Zero-temperature-coefficient gate bias of a MOSFET

STATEMENT

Conventions. Vgs is the gate-to-source voltage of an n-channel transistor whose body is tied to its source. T is the absolute temperature of the device, VT(T) is the threshold voltage, and I is the drain current, counted positive from drain to source. The difference Vgs − VT is called the overdrive. A prime denotes d/dT, and temperature derivatives of I are taken at fixed terminal voltages.

Premises. In the range of temperature and bias considered,

(1) I = C T^(−k) (Vgs − VT(T))^a, with Vgs > VT(T),

where C, a and k are positive and independent of temperature and of Vgs, and VT is twice differentiable. The factor T^(−k) expresses the temperature law of the mobility.

Result A. The current has zero temperature coefficient at temperature T if and only if Vgs equals

(2) VZ(T) = VT(T) − (a/k) T VT′(T).

This bias satisfies Vgs > VT if and only if VT′(T) < 0. If VT′(T) < 0, the current rises with temperature for VT < Vgs < VZ and falls with temperature for Vgs > VZ.

Result B. For a linear threshold law VT(T) = V0 − bT with b > 0,

(3) VZ(T) = V0 + (a/k − 1) b T.

Here V0 is the intercept of the straight line at T = 0; it is a parameter of the line and makes no claim about the device at 0 K. The bias VZ is the same at all temperatures of the range if and only if a = k. It is then V0, and the current at that bias does not depend on temperature.

Result C. Under the linear law, the transfer curves I(Vgs) of two temperatures T1 < T2 cross at one bias,

(4) VX = V0 + b (T2 − ρT1)/(ρ − 1), with ρ = (T2/T1)^(k/a).

For a = k this is V0 for every pair of temperatures. For a ≠ k it lies strictly between VZ(T1) and VZ(T2).

Result D. Under the linear law with a > k, a fixed bias Vgs > V0 gives a current whose minimum over temperature lies at

(5) T* = k (Vgs − V0)/((a − k) b),

provided that T* lies in the range where the premises hold.

PROOF OF RESULT A

Both factors in (1) are positive, so the logarithm of I may be taken after each quantity has been divided by a fixed unit. The units add constants, which vanish on differentiation. At fixed Vgs the derivative of the overdrive is −VT′, and therefore

(1/I) dI/dT = −k/T − a VT′/(Vgs − VT).

The first term comes from the mobility and is negative. The second comes from the threshold and is positive when VT′ < 0. Over a common denominator,

(1/I) dI/dT = (k/T) [−(a/k) T VT′ − (Vgs − VT)]/(Vgs − VT).

By definition (2), the bracket equals VZ − Vgs. Hence

(6) (1/I) dI/dT = (k/T) (VZ − Vgs)/(Vgs − VT).

Since I, k, T and Vgs − VT are positive, dI/dT has the sign of VZ − Vgs. It vanishes at Vgs = VZ and at no other bias above threshold. The overdrive at this point is VZ − VT = −(a/k) T VT′, which is positive exactly when VT′ < 0. This proves Result A.

PROOF OF RESULT B

Differentiating (2) gives the drift of the zero-coefficient bias for a general threshold law:

(7) VZ′ = (1 − a/k) VT′ − (a/k) T VT″.

For VT = V0 − bT one has VT′ = −b and VT″ = 0. Inserting these in (2) gives

VZ = V0 − bT + (a/k) bT = V0 + (a/k − 1) bT,

which is (3), and (7) becomes VZ′ = (a/k − 1) b. Because b > 0, this drift vanishes if and only if a = k.

For a = k and Vgs = V0 the overdrive is bT. The current (1) is then

I = C T^(−k) (bT)^k = C b^k,

which contains no temperature. The power of T lost through the mobility is returned by the overdrive. This proves Result B.

The linearity of VT is needed for this constancy. With a = k, (7) reduces to VZ′ = −T VT″, so a curved threshold law makes the bias drift wherever VT″ ≠ 0. At each temperature VZ = VT − T VT′ is then the intercept at T = 0 of the tangent to the threshold curve.

PROOF OF RESULT C

Let T1 < T2. The two currents are equal when

T1^(−k) (Vgs − V0 + bT1)^a = T2^(−k) (Vgs − V0 + bT2)^a.

Both overdrives are positive, so taking the power 1/a of each side gives an equivalent equation. Multiplication by T2^(k/a) turns it into

ρ (Vgs − V0 + bT1) = Vgs − V0 + bT2.

This equation is linear in Vgs. Since T2 > T1 and k/a > 0, ρ exceeds 1, and the single solution is (4). Its overdrives are

VX − VT(T1) = b (T2 − T1)/(ρ − 1),
VX − VT(T2) = ρ b (T2 − T1)/(ρ − 1).

Both are positive, so the solution meets the condition of (1). For a = k one has ρ = T2/T1, hence T2 − ρT1 = 0 and VX = V0.

To locate VX for a ≠ k, hold the bias at VX and follow ln I from T1 to T2. The overdrive is linear in T and positive at both ends, so it is positive in between, and ln I is differentiable there. Its end values are equal. By Rolle's theorem its derivative vanishes at some temperature strictly between T1 and T2, and by Result A the bias VX equals VZ at that temperature. For a ≠ k, (3) is strictly monotonic in T, so VX lies strictly between VZ(T1) and VZ(T2).

The crossing and the zero of the derivative agree in the limit of equal temperatures. Put T2 = T1(1 + δ). To first order in δ, ρ − 1 = (k/a)δ and T2 − ρT1 = T1(1 − k/a)δ. The fraction in (4) therefore tends to (a/k − 1)T1 as δ → 0, and VX tends to VZ(T1).

PROOF OF RESULT D

For VT = V0 − bT, the logarithmic derivative found in the proof of Result A is

(8) (1/I) dI/dT = [(a − k) bT − k (Vgs − V0)]/[T (Vgs − V0 + bT)].

With Vgs > V0 the denominator is positive for every T > 0. With a > k the numerator increases with T and passes through zero at the temperature T* of (5). The current therefore falls with temperature below T* and rises above it, so T* is the position of the minimum. This proves Result D.

THE EXPONENT OF A LONG CHANNEL IN SATURATION

The value a = 2 follows from these premises. The channel has width W and length L, and the current is carried by drift. At channel potential v relative to the source, the mobile charge per area has magnitude Cox (Vgs − VT − v), with one threshold VT along the whole channel. The mobility μ is uniform and independent of the field. With y measured from source to drain,

I = W μ Cox (Vgs − VT − v) dv/dy.

The current I is the same at every y. Integration from y = 0 to L, where v runs from 0 to the drain-to-source voltage Vds, gives

I L = W μ Cox [(Vgs − VT) Vds − Vds²/2].

At Vds = Vgs − VT the mobile charge at the drain end vanishes. The saturation premise is that the current keeps this value at larger Vds:

(9) I = (W/(2L)) μ Cox (Vgs − VT)², for Vds ≥ Vgs − VT.

Let W, L and Cox be independent of temperature, and let μ = μr (T/Tr)^(−k), where μr is the mobility at a reference temperature Tr. Then (9) has the form (1) with a = 2 and C = (W/(2L)) Cox μr Tr^k.

NUMERICAL ILLUSTRATION

Consider a model of a long silicon nMOS transistor in saturation, so that a = 2. The assumed parameters are a mobility exponent k = 1.5, a constant threshold slope dVT/dT = −1 mV/K, a threshold of 0.5 V at 300 K, and a drain-to-source voltage of 1 V. The numbers below belong to this model.

Bias point. At 300 K, Result A gives the overdrive

VZ − VT = (a/k) b T = 400 mV,

and the gate bias is VZ = 0.900 V. The straight threshold line has the intercept V0 = 0.800 V. Since a differs from k, VZ is not equal to V0: it lies above it by (a/k − 1) b T = 100 mV. By (3), the zero-coefficient bias drifts by 0.333 mV for each kelvin.

Sensitivity to the bias. Equation (6) gives the relative temperature coefficient at 300 K when the gate is set 0.1 V away from VZ:

below VZ: (1/I) dI/dT = 0.00167 per K
above VZ: (1/I) dI/dT = −0.00100 per K

The sign changes across VZ, as Result A requires.

Temperature sweep. Now hold the gate at Vgs = 0.900 V, the bias found for 300 K. The second column gives the current relative to its value at 300 K, and the third gives the bias VZ that belongs to each temperature.

T = 250 K: relative current 1.006, VZ = 0.883 V
T = 300 K: relative current 1, VZ = 0.900 V
T = 350 K: relative current 1.004, VZ = 0.917 V
T = 400 K: relative current 1.015, VZ = 0.933 V

The current is larger on both sides of 300 K, in agreement with the minimum of Result D. The overdrive grows with temperature and reaches 0.500 V at 400 K, which is below the drain-to-source voltage, so the transistor stays in saturation throughout the sweep.

Between 250 K and 400 K, the current rises with temperature at Vgs = 0.800 V and falls at 1.00 V, while at 0.900 V it stays within 1.5 percent of its value at 300 K. The figure plots the current at these three fixed biases, each curve relative to its own value at 300 K, with a = 2, k = 1.5, a threshold of 0.5 V at 300 K and a threshold slope of −1 mV/K.

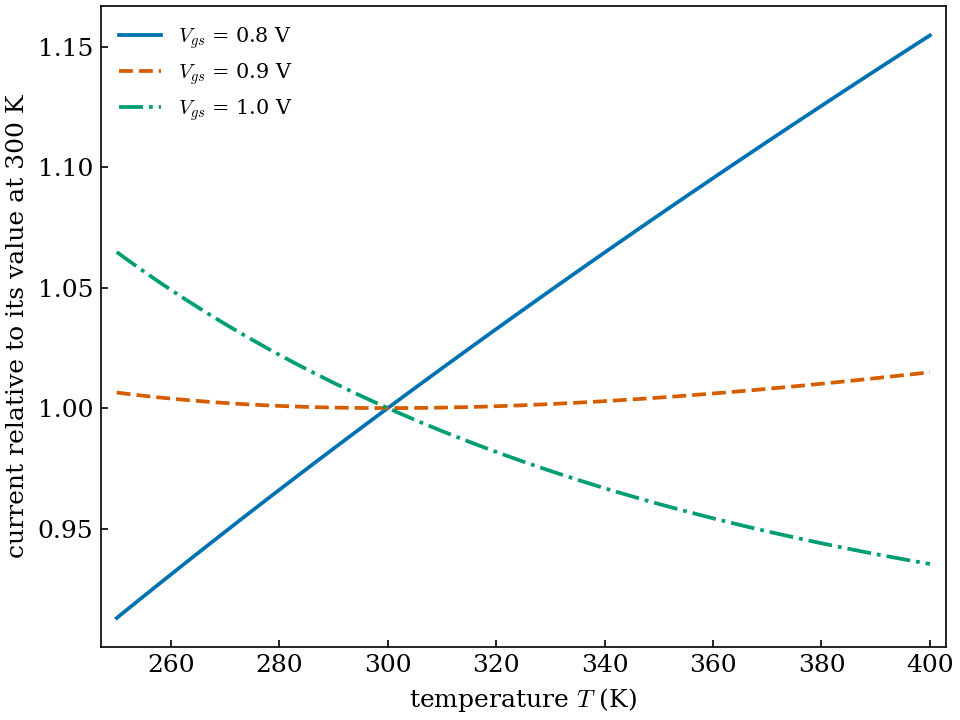

Crossing of two curves. For the temperatures 250 K and 400 K, (4) gives VX = 0.905 V. This lies between the values of VZ at those two temperatures and equals VZ at T = 315 K.